# Inverse-thickness decay of the threading dislocation density

## What is being counted

**Student:** The claim is that the density of threading dislocations in a thick film falls as one over the thickness, whatever it was at the start. But a dislocation cannot end inside a crystal. How can the number fall at all?

**Lecturer:** Two dislocations can join, and to see how, we need some conventions. The film grows on a flat substrate, and $h$ is its thickness, measured from the interface. A threading arm is the part of a dislocation line that runs up through the film and emerges at the growth surface. The threading density $\rho(h)$ is the number of emergence points per unit area of that surface when the thickness is $h$.

Orient every arm from the substrate toward the surface, and use the same circuit convention for all Burgers vectors. Reversing the sense of a line reverses its Burgers vector. An upward arm with $+\mathbf b$ and an upward arm with $-\mathbf b$ are therefore equivalent to one line with $+\mathbf b$ that goes up the first arm and comes down the second. When the two meet, they close into an arch. The crystal grown above the arch contains neither arm, and no line has ended. That event is what I call annihilation.

**Student:** Then an arm needs a partner of the opposite sign, and it needs some way of reaching that partner. What are you assuming about both?

**Lecturer:** The model has six premises.

1. **Geometry and sources.** The film is laterally infinite and statistically uniform. At a thickness $h_0>0$ the density is $\rho_0>0$, and no new arms are created afterwards.
2. **Motion.** Each arm is straight and makes an angle $\theta$ with the surface normal, with $0<\theta<\pi/2$. It leans along one of four azimuths at right angles to each other. Parts of the line that are already buried stay where they are.
3. **Reaction.** Two arms with opposite Burgers vectors annihilate as soon as their emergence points come within a capture distance $r$. All other pairs pass without reacting. The assumed parameters $r$ and $\theta$ do not depend on $h$.
4. **Populations.** There are $2M$ Burgers vectors, forming $M$ pairs $\pm\mathbf b$. A family is a choice of one Burgers vector and one azimuth, so there are $8M$ families. At $h_0$ they all have the same density.
5. **No correlations.** The partners arriving at the capture distance of a given arm have the mean density of their family.
6. **Diluteness.** The mean number of possible partners in an area equal to that of the capture disc, $\delta=\pi r^2\rho/(2M)$, is much less than one at $h_0$, and encounters are counted two arms at a time.

**Student:** The fifth premise looks like the answer smuggled in.

**Lecturer:** It is an assumption, and it supplies one definite step. The rate of encounters depends on the density of pairs at separation $r$, and the fifth premise replaces that pair density by a product of two single-arm densities. This closes the equations and makes the rate quadratic. The coefficient, and the dependence on thickness, still have to be derived.

## From geometry to a rate equation

**Student:** Your buried lines do not move. How do two motionless lines find each other?

**Lecturer:** Their emergence points move. When the surface rises by $dh$, the point where an inclined line crosses it shifts sideways by $t\,dh$, where $t=\tan\theta$. For the azimuth labelled $j=0,1,2,3$, the shift per unit thickness is the vector

$$\mathbf s_j=t\left(\cos\frac{j\pi}{2},\ \sin\frac{j\pi}{2}\right).$$

Thickness plays the part of time, and $\mathbf s_j$ is a dimensionless velocity in the surface plane. Two points with azimuths $j$ and $k$ have the relative speed

$$v_{jk}=|\mathbf s_k-\mathbf s_j|=2t\left|\sin\frac{(k-j)\pi}{4}\right|.$$

For any fixed $j$, the four values of $k$ give $0$ for the parallel direction, $\sqrt2\,t$ for each of the two perpendicular directions, and $2t$ for the opposite direction. Their mean is the same for every $j$:

$$\bar v=\frac14\sum_{k=0}^{3}v_{jk}=\frac{1+\sqrt2}{2}\,t. \tag{1}$$

**Student:** And the chance of a reaction is the area of the capture disc, $\pi r^2$, times the density of partners?

**Lecturer:** That product counts partners inside the disc, whereas a rate counts those that enter it. Sit on one emergence point of azimuth $j$, and watch a family of partners with azimuth $k$ and density $n$. They stream past at speed $v_{jk}$. Label the rim of the disc by an angle $\varphi$, measured from the direction from which they come. A piece of rim has length $r\,d\varphi$, and the inward component of the velocity there is $v_{jk}\cos\varphi$, which is positive on the half $|\varphi|<\pi/2$. By the fifth premise, the expected number entering during $dh$ is

$$n\,dh\int_{-\pi/2}^{\pi/2}v_{jk}\cos\varphi\;r\,d\varphi=2r\,v_{jk}\,n\,dh. \tag{2}$$

The cross-section is the diameter $2r$, a length, because the encounter takes place in a plane. To first order in $dh$, expression (2) is the probability that our arm is annihilated by that family.

Now write $n_{\mathbf b,j}$ for the density of the family with Burgers vector $\mathbf b$ and azimuth $j$. Its partners are the four families with $-\mathbf b$. We add their four probabilities and multiply by the number of arms at risk per unit area. The first premise allows no gain term, so

$$\frac{dn_{\mathbf b,j}}{dh}=-2r\,n_{\mathbf b,j}\sum_{k=0}^{3}v_{jk}\,n_{-\mathbf b,k}. \tag{3}$$

**Student:** Those are $8M$ coupled equations. You made the families equal at the start, but why should they stay equal?

**Lecturer:** Put a common value $n$ into the right side of (3). By (1) the sum becomes $4\bar v n$ for every family, so all $8M$ equations reduce to the same one,

$$\frac{dn}{dh}=-8r\bar v\,n^2.$$

Equal densities obeying this equation therefore solve the whole system and meet the initial condition. The right side of (3) is a polynomial in the densities, so the uniqueness theorem for ordinary differential equations applies, and there is no second solution with the same start.

The total density is $\rho=8Mn$. Multiplying the last equation by $8M$ and substituting $n=\rho/(8M)$ gives

$$\frac{d\rho}{dh}=-K\rho^2,\qquad K=\frac{r\bar v}{M}=\frac{(1+\sqrt2)\,r\tan\theta}{2M}. \tag{4}$$

The coefficient $K$ is a length. The product $K\rho$ is an inverse length, and it is the probability per unit added thickness that a given arm is annihilated.

**Student:** Each event removes two arms. I think you have lost a factor of two.

**Lecturer:** Count the events separately. For one pair $\pm\mathbf b$ there are sixteen combinations of an azimuth for the positive arm with an azimuth for the negative arm, and their relative speeds add up to $16\bar v$. There are $M$ such pairs. The number of events per unit area and unit thickness is then

$$M\cdot 2r\cdot16\bar v\,n^2=\frac{32Mr\bar v\,\rho^2}{64M^2}=\frac12K\rho^2.$$

Two arms per event give a loss of $K\rho^2$, in agreement with (4). Equation (3) already contains both losses, because each event appears once in the equation of each participating family.

## Solving the equation

**Student:** If every arm has a probability per unit thickness of disappearing, I expect an exponential decay.

**Lecturer:** A constant probability would give an exponential. Here the probability is $K\rho$, and it drops as the partners are used up. To solve (4) we want to divide by $\rho^2$, so we first check that $\rho$ cannot vanish. The function $\rho=0$ solves (4), and by uniqueness no other solution can meet it at a finite thickness. A density that starts positive stays positive.

The chain rule now gives

$$\frac{d}{dh}\left(\frac1\rho\right)=-\frac{1}{\rho^2}\frac{d\rho}{dh}=K.$$

By the third premise $K$ is constant, and integration from $h_0$ to $h$ yields

$$\frac1{\rho(h)}=\frac1{\rho_0}+K(h-h_0). \tag{5}$$

The reciprocal density is the surface area available per arm, and it grows linearly with thickness. Inverting (5), we have for $h\ge h_0$

$$\boxed{\ \rho(h)=\frac{\rho_0}{1+K\rho_0\,(h-h_0)}\ } \tag{6}$$

Since $\rho$ decreases, so does $\delta$. A film that satisfies the diluteness premise at $h_0$ satisfies it at every later stage.

**Student:** I would still like to see the exponential law of survival turn into that fraction.

**Lecturer:** Introduce the added thickness and a characteristic length,

$$x=h-h_0,\qquad L=\frac1{K\rho_0}.$$

Equation (6) then says that $K\rho=1/(L+x)$. The probability $S$ that an arm present at $h_0$ survives an added thickness $x$ obeys $dS/dx=-K\rho S$ with $S(0)=1$, so

$$S=\exp\left(-\int_0^x\frac{dx'}{L+x'}\right)=\exp\left(-\ln\frac{L+x}{L}\right)=\frac{L}{L+x}.$$

The exponent is a logarithm, and the result equals $\rho/\rho_0$, as a surviving fraction must. Half of the arms are gone at $x=L$, which gives $L$ its meaning. The density has been halved $m$ times at $x=(2^m-1)L$. The first halving thus costs a thickness $L$, the second a further $2L$, and the third a further $4L$.

## The thick-film limit

**Student:** Equation (6) contains $\rho_0$ twice. In what sense is the result independent of it?

**Lecturer:** Define the offset $c=L-h_0$, which can have either sign, and rewrite (6) as

$$\rho(h)=\frac{1}{K(h+c)}. \tag{7}$$

The denominator is positive, since $h+c=x+L$. Both initial data, $\rho_0$ and $h_0$, have been absorbed into a shift of the thickness axis. For any fixed $\rho_0>0$ and $h_0$,

$$\lim_{h\to\infty}Kh\,\rho(h)=\lim_{h\to\infty}\frac{h}{h+c}=1,$$

which is the meaning of the statement

$$\boxed{\ \rho(h)\sim\frac1{Kh}\quad\text{as }h\to\infty\ } \tag{8}$$

The asymptote contains the capture distance, the inclination and the number of Burgers vectors, through $K$. It contains neither $\rho_0$ nor $h_0$.

**Student:** A limit at infinity says nothing about a film of finite thickness. How thick is thick enough?

**Lecturer:** Equation (7) gives the relative departure from the asymptote at every thickness:

$$\frac{\rho-1/(Kh)}{1/(Kh)}=-\frac{c}{h+c}. \tag{9}$$

Choose a tolerance $\varepsilon$ between zero and one. If $c>0$, the density lies below the asymptote, and the condition $c/(h+c)\le\varepsilon$ becomes

$$h\ge h_\varepsilon=c\left(\frac1\varepsilon-1\right). \tag{10}$$

If $c<0$, the density lies above the asymptote, and the condition $|c|/(h-|c|)\le\varepsilon$ becomes $h\ge|c|(1+1/\varepsilon)$. If $c=0$, the density follows the asymptote from the start. In each case a thickness much larger than both $h_0$ and $L$ is sufficient.

**Student:** Then I can defeat you. Name any thickness, and I will choose $\rho_0$ so small that $L$ is larger still. My film will be nowhere near $1/(Kh)$.

**Lecturer:** Your film shows that the convergence is not uniform in $\rho_0$. When $x\ll L$, equation (6) gives $\rho\approx\rho_0(1-x/L)$, so most of your arms have not yet met a partner. The statement (8) fixes the starting density first and then lets the thickness grow.

There is also a statement that holds for all starting densities at once. Drop the positive term $1/\rho_0$ from (5), and for $h>h_0$ you obtain

$$\rho(h)<\frac1{K(h-h_0)}. \tag{11}$$

Every film that obeys the premises lies below this ceiling, including yours.

**Student:** I have another objection. Equation (4) is deterministic, and I can integrate it backwards to recover $\rho_0$. It cannot forget its initial condition.

**Lecturer:** The information stays in the reciprocal density. Take two films A and B with the same $K$ and $h_0$ and different starting densities. Subtracting their versions of (5) gives

$$\frac1{\rho_B(h)}-\frac1{\rho_A(h)}=\frac1{\rho_{0B}}-\frac1{\rho_{0A}}$$

at every thickness. This difference is conserved, while each of the two reciprocals grows without bound. Its share of either one therefore shrinks, and the ratio of the densities tends to one:

$$\frac{\rho_A}{\rho_B}=\frac{x+L_B}{x+L_A}\longrightarrow1. \tag{12}$$

We can also differentiate (6) at fixed thickness to find the sensitivity to the start,

$$\frac{\partial\ln\rho}{\partial\ln\rho_0}=\frac1{1+K\rho_0x}=\frac{\rho}{\rho_0}. \tag{13}$$

Once the density has fallen by some factor, a small relative change in $\rho_0$ is passed on reduced by that same factor. A film that starts with more arms loses them faster, because each arm has more partners.

**Student:** Then is there any gain in starting with fewer?

**Lecturer:** There is a fixed saving in thickness. Solve (5) for the thickness $h_*$ at which the density reaches a target $\rho_*<\rho_0$:

$$h_*=h_0+\frac1K\left(\frac1{\rho_*}-\frac1{\rho_0}\right)=\frac1{K\rho_*}-c. \tag{14}$$

If B starts with the lower density, it reaches any target below both starting values sooner than A, by the thickness $L_B-L_A$. That saving does not depend on the target, whereas the term $1/(K\rho_*)$ grows as the target is lowered.

## What the premises contribute

**Student:** You gave the two signs equal populations. Suppose one sign is in excess. The surplus arms have nobody to annihilate with, so the density cannot go to zero.

**Lecturer:** We can derive that by changing the fourth premise and keeping the rest. In each pair call one Burgers vector positive. Let the positive arms have the total density $\rho_+$, shared equally among their $4M$ families, and let the negative arms have $\rho_-$, shared in the same way. The symmetry and uniqueness argument keeps the families of each sign equal. A positive arm now meets four partner families of density $\rho_-/(4M)$ each, so by (1) and (2) its probability of loss per unit thickness is $2r\bar v\rho_-/M=2K\rho_-$. The same reasoning applies to a negative arm, and therefore

$$\frac{d\rho_+}{dh}=\frac{d\rho_-}{dh}=-2K\rho_+\rho_-.$$

The difference $D=\rho_+-\rho_-$ is conserved. We choose the labels so that it is positive and take $0<D<\rho_0$. For the sum $\rho=\rho_++\rho_-$ we use $4\rho_+\rho_-=\rho^2-D^2$ and find

$$\frac{d\rho}{dh}=-K(\rho^2-D^2). \tag{15}$$

To solve this, set $y=(\rho-D)/(\rho+D)$. Then

$$\frac{dy}{dh}=\frac{2D}{(\rho+D)^2}\,\frac{d\rho}{dh}=-2KD\,y.$$

The initial value of $y$ can be written as $e^{-2a}$ with $a=\operatorname{artanh}(D/\rho_0)$, so $y=e^{-2(KDx+a)}$. Solving the definition of $y$ for the density gives $\rho=D(1+y)/(1-y)$, that is,

$$\rho=D\coth\left(KDx+\operatorname{artanh}\frac D{\rho_0}\right). \tag{16}$$

As $x\to\infty$ the hyperbolic cotangent tends to one, and the density tends to your surplus $D$.

**Student:** So the smallest imbalance destroys the inverse-thickness law.

**Lecturer:** It replaces the limit by a window of thickness. Suppose that $D\ll\rho_0$ and $KDx\ll1$. Then $a\approx D/\rho_0$, and the argument $z$ of the hyperbolic cotangent is small, so that $\coth z\approx1/z$. To leading order (16) becomes

$$\rho\approx\frac{D}{KDx+D/\rho_0}=\frac{\rho_0}{1+K\rho_0x},$$

which is (6) again. Combining this with the condition for (8), we find that the density follows $1/(Kh)$ in the range

$$\max(h_0,L)\ll h\ll\frac1{KD}.$$

The upper scale is the thickness at which $1/(Kh)$ would equal the surplus. It moves to infinity as $D\to0$.

**Student:** Go back to balanced populations. You also kept $K$ constant. What if the arms straighten as the film grows?

**Lecturer:** Let $r$ or $\theta$ depend on thickness, in the same way for all arms, with the capture distance changing slowly enough that the sideways drift controls the entry into the disc. The count (2) then applies at each height, and (4) holds with a function $K(h)$. The step that led to (5) now gives

$$\frac1{\rho(h)}=\frac1{\rho_0}+\int_{h_0}^hK(h')\,dh'. \tag{17}$$

The density tends to zero if the integral diverges, and to a positive value if it converges. For arms that straighten according to $\tan\theta\propto1/h^2$ at fixed $r$, we have $K=K_0(h_0/h)^2$. The integral equals $K_0h_0(1-h_0/h)$, and the density levels off at $\rho_0/(1+K_0\rho_0h_0)$.

If instead $K(h)$ tends to a positive constant $K_\infty$, the integral divided by $h$ tends to $K_\infty$, and (8) holds with $K_\infty$ in place of $K$. In particular, a layer of finite width $w$ in which $K$ is raised by $\Delta K$ adds $w\,\Delta K$ to $1/\rho$. Above that layer it amounts to another shift of the thickness axis, and the asymptote is unchanged.

## A numerical illustration: GaAs grown directly on Si

**Student:** What do the six premises give for a GaAs film on a silicon wafer?

**Lecturer:** We represent that film by a model with assumed parameters, so the numbers that follow belong to the model. For the Burgers vectors we assume the shortest translations of the face-centred cubic lattice that underlies the zinc blende structure. They point along the twelve $\langle110\rangle$ directions and form opposite pairs, so the assumed number of pairs $M$ is 6. We assume a capture distance $r$ of 50 nm, an inclination with $\tan\theta$ equal to 1, and a starting thickness $h_0$ of 0.1 µm. We compare two assumed starting densities, 10¹⁰ cm$^{-2}$ for film A and 2 × 10⁹ cm$^{-2}$ for film B.

The diluteness parameter $\delta$ starts at 0.065 in film A, below one tenth, and it is smaller in film B. Equation (1) gives a mean relative speed $\bar v$ of 1.21, and (4) then gives a coefficient $K$ of 10.1 nm. The first halving takes an added thickness $L$ of 0.994 µm in film A and 4.97 µm in film B. Equations (6), (8) and (12) give the following values, with densities in cm$^{-2}$.

| $h$ (µm) | $\rho_A$ | $\rho_B$ | $1/(Kh)$ | $\rho_A/\rho_B$ |
|---|---|---|---|---|
| 1 | 5.25 × 10⁹ | 1.69 × 10⁹ | 9.94 × 10⁹ | 3.10 |
| 3 | 2.55 × 10⁹ | 1.26 × 10⁹ | 3.31 × 10⁹ | 2.02 |
| 10 | 9.13 × 10⁸ | 6.69 × 10⁸ | 9.94 × 10⁸ | 1.37 |
| 30 | 3.22 × 10⁸ | 2.85 × 10⁸ | 3.31 × 10⁸ | 1.13 |

**Student:** In the first row neither film is close to $1/(Kh)$, and both lie below it in every row.

**Lecturer:** Both offsets are positive: $c$ is 0.894 µm for A and 4.87 µm for B. By (9) both films approach the asymptote from below. With a tolerance $\varepsilon$ of 0.1, equation (10) puts the start of the inverse-thickness regime at 8.05 µm for A and at 43.8 µm for B. The film with fewer arms joins the asymptote later, although its density is the lower of the two at every thickness.

The passage from the full solution (6) to the asymptote (8) is plotted on logarithmic axes for both films, with $K$ fixed at 10.1 nm and $h_0$ at 0.1 µm. Each curve stays near its starting density while the added thickness is small compared with its own $L$, and then bends toward the same line $1/(Kh)$, of slope $-1$. The vertical lines mark $h_\varepsilon$ for each film, beyond which its density lies within 10 percent of that line.

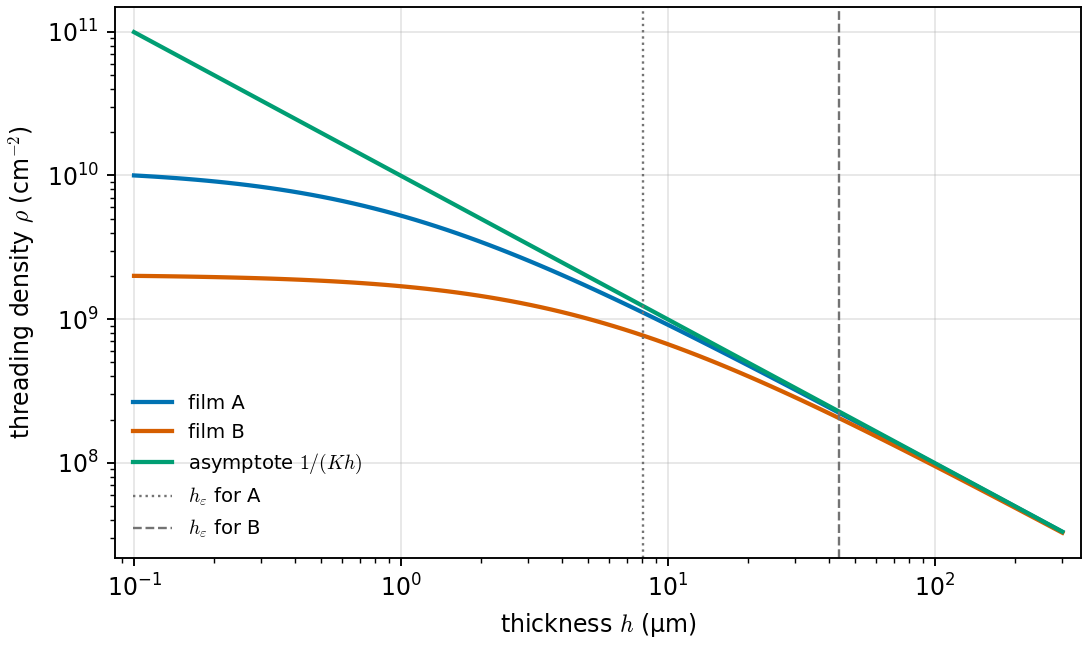

For a target density of 5 × 10⁸ cm$^{-2}$, equation (14) requires 19.0 µm of film A or 15.0 µm of film B. The lower starting density saves 3.98 µm. The two films begin with densities that differ by a factor of 5.0, and at a thickness of 30 µm that factor has fallen to 1.13.